\section*{Arsenic pressure and the indium diffusion length on InAs(001)}

An indium adatom hops across a terrace until it reaches a step or is captured by arsenic. The ratio of hopping to capture sets the diffusion length $\lambda$. This problem derives how $\lambda$ depends on the arsenic pressure $p_V$ at the surface and on temperature, then applies the result to growth at low V/III ratio.

\subsection*{Problem}

InAs(001) is grown at $T=$ 750 K on terraces of width $L=$ 200 nm. The inlet partial pressure of the indium precursor is $p_{III}=$ 0.5 Pa. The V/III ratio $r$ is the ratio of the inlet partial pressures. It is raised from $r_1=$ 3 to $r_2=$ 9 at fixed $p_{III}$.

The surface model has these assumed parameters:
\begin{itemize}
\item hop length $a=$ 0.4 nm on a square grid of sites;
\item hop prefactor $\nu_d=$ 10¹³ s$^{-1}$ (all four directions together) and hop barrier $E_d=$ 0.6 eV;
\item capture prefactor $\nu_c=$ 10¹³ s$^{-1}$ at the reference pressure $p_0=$ 1 Pa, and capture barrier $E_c=$ 1.4 eV;
\item pressure order of capture $m=$ 1.
\end{itemize}

Find:
\begin{enumerate}
\item the surface arsenic pressure at each V/III ratio;
\item the diffusion length at each ratio;
\item the fraction of indium adatoms that reach a step;
\item the temperature $T'$ at which growth at $r_2$ has the diffusion length found for $r_1$ at $T$.
\end{enumerate}

\subsection*{Premises}

\begin{itemize}
\item Both precursors cross the gas boundary layer with the same transfer coefficient $g$, so each flux is $g$ times the difference between inlet and surface pressure. Each precursor molecule carries one indium or one arsenic atom.
\item All indium that arrives is incorporated, and its precursor pressure at the surface is zero. The solid takes up one arsenic atom per indium atom.
\item Indium adatoms are dilute and do not desorb. Capture on the terrace is irreversible and first order in the adatom density $n$.
\item The hop rate, both barriers and both prefactors do not depend on $p_V$ or $T$, apart from the Arrhenius factor in the hop rate.
\item Steps are perfect sinks, so $n=0$ there.
\end{itemize}

\subsection*{Solution}

\paragraph{1. Surface pressure.} Equal net fluxes of indium and arsenic require $g(r\,p_{III}-p_V)=g\,p_{III}$, hence
\begin{equation}
p_V=(r-1)\,p_{III}.
\end{equation}
This gives $p_{V,1}=$ 1 Pa and $p_{V,2}=$ 4 Pa. The surface pressure rises by a factor of 4, while the inlet ratio rises by a factor of 3.

\paragraph{2. Diffusion length.} The total hop rate is $\Gamma=\nu_d e^{-E_d/kT}$, where $k$ is the Boltzmann constant. Half of the hops move the adatom by $\pm a$ along a given axis, so $\langle x^2\rangle=\tfrac12 a^2\Gamma t$. Setting this equal to $2Dt$ gives
\begin{equation}
D=\frac{a^2\nu_d}{4}\,e^{-E_d/kT}.
\end{equation}
The capture rate per adatom is
\begin{equation}
w=k_c\,p_V^m,\qquad k_c=\frac{\nu_c}{p_0^m}\,e^{-E_c/kT}.
\end{equation}
The unit of $k_c$ is s$^{-1}$\,Pa$^{-m}$, and that of $w$ is s$^{-1}$. With a uniform indium supply $F$ per area and time, the steady balance on the terrace is
\begin{equation}
D\,\frac{d^2n}{dx^2}-w\,n+F=0.
\end{equation}
Dividing by $w$ shows that the length in this equation is $\lambda=\sqrt{D/w}$. Inserting the two rates gives
\begin{equation}
\lambda=\sqrt{\frac{D}{k_c\,p_V^m}}
=\frac a2\sqrt{\frac{\nu_d}{\nu_c}}
\left(\frac{p_V}{p_0}\right)^{-m/2}
\exp\!\left(\frac{E_c-E_d}{2kT}\right).
\end{equation}
Thus $\lambda\propto p_V^{-m/2}$ at fixed temperature. At fixed $p_V$, the slope of $\ln\lambda$ against $1/(kT)$ is $(E_c-E_d)/2$. The capture barrier enters with a plus sign because slower capture gives the adatom more time to travel.

The length also has a statistical meaning. On a terrace without steps, capture times have the density $w\,e^{-wt}$, so the mean square displacement along one axis at capture is
\begin{equation}
\int_0^\infty 2Dt\,w\,e^{-wt}\,dt=\frac{2D}{w}=2\lambda^2.
\end{equation}

At $T$ the diffusion coefficient is $D=$ 37.2 $\mu$m$^2$\,s$^{-1}$ for both pressures. The capture rates and lengths are

\begin{center}
\begin{tabular}{llll}
V/III ratio & $p_V$ (Pa) & $w$ (s$^{-1}$) & $\lambda$ (nm)\\
\hline
3 & 1 & 3910 & 97.5\\
9 & 4 & 1.56 × 10⁴ & 48.7
\end{tabular}
\end{center}

The diffusion length falls to half its first value. In terms of the inlet ratio, the local exponent follows from $p_V=(r-1)p_{III}$:
\begin{equation}
\frac{d\ln\lambda}{d\ln r}=-\frac m2\,\frac{r}{r-1}.
\end{equation}
It is −0.750 at $r_1$ and −0.562 at $r_2$, whereas the exponent in $p_V$ is −0.500. A fit of $\ln\lambda$ against $\ln r$ would therefore overestimate $m$ in this model. The surface pressure is the variable to use.

\paragraph{3. Fraction reaching a step.} Put the steps at $x=\pm L/2$. The solution that vanishes there is
\begin{equation}
n(x)=\frac Fw\left[1-\frac{\cosh(x/\lambda)}{\cosh(L/2\lambda)}\right].
\end{equation}
The two steps together receive $-2D\,n'(L/2)$ per unit step length, while the terrace receives $FL$. Their ratio is
\begin{equation}
f=\frac{2\lambda}{L}\tanh\!\left(\frac{L}{2\lambda}\right).
\end{equation}
The fractions are $f_1=$ 0.753 and $f_2=$ 0.472. The remaining adatoms, 0.247 and 0.528 of the supply, are captured on the terrace. Raising the arsenic pressure thus moves incorporation from the steps to the terrace.

\paragraph{4. Compensating temperature.} The premises of part 1 make $p_V$ independent of temperature. Equating $\lambda(T',p_{V,2})$ with $\lambda(T,p_{V,1})$ and taking logarithms gives
\begin{equation}
\frac1{T'}=\frac1T+\frac{m\,k}{E_c-E_d}\,
\ln\frac{p_{V,2}}{p_{V,1}}.
\end{equation}
The factor $k/(E_c-E_d)$ has the unit K$^{-1}$, as required. The result is $T'=$ 674 K.

The sample must be cooled because $E_c>E_d$ here: cooling slows capture more than it slows hopping. 

The plot below shows $\lambda$ against the growth temperature at $r_1$ and $r_2$, with $p_{III}$ fixed at 0.5 Pa and the kinetic parameters at their assumed values. Both lengths grow on cooling, and the curve for $r_2$ lies below that for $r_1$ throughout. It reaches the level $\lambda_1$ at $T'=$ 674 K, whereas the curve for $r_1$ has this value at $T=$ 750 K.

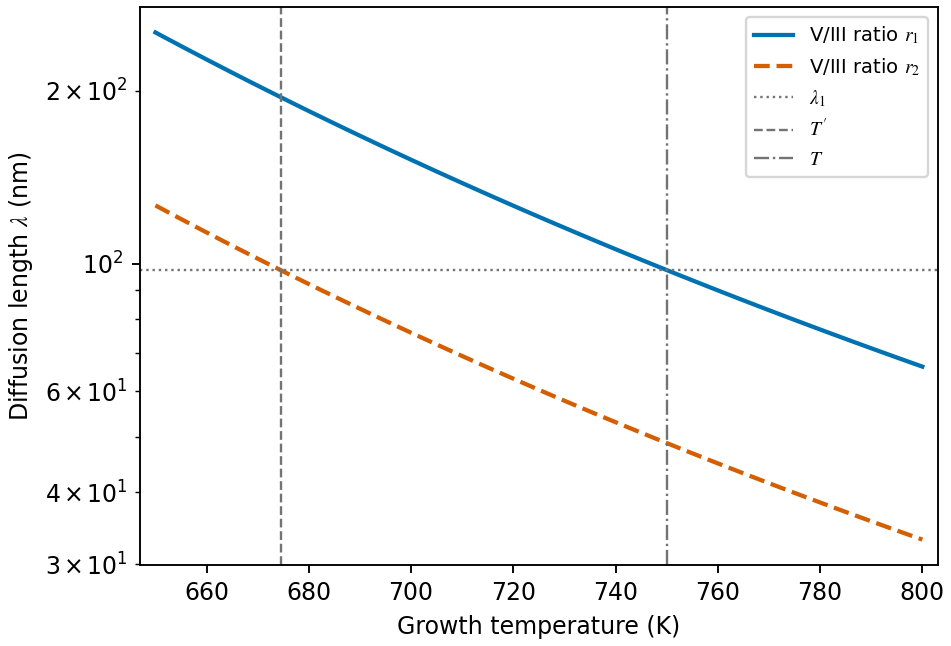

To check, compute both rates again at $T'$ and $p_{V,2}$. They are $D'=$ 13.1 $\mu$m$^2$\,s$^{-1}$ and $w'=$ 1380 s$^{-1}$, so $\sqrt{D'/w'}=$ 97.5 nm, which equals $\lambda_1$.

\subsection*{Answers}

\begin{itemize}
\item Surface arsenic pressures: 1 Pa and 4 Pa.
\item Diffusion lengths: 97.5 nm and 48.7 nm.
\item Fractions reaching a step: 0.753 and 0.472.
\item Compensating temperature: 674 K.
\end{itemize}

The lengths, fractions and compensating temperature rest on the model's assumed kinetic parameters.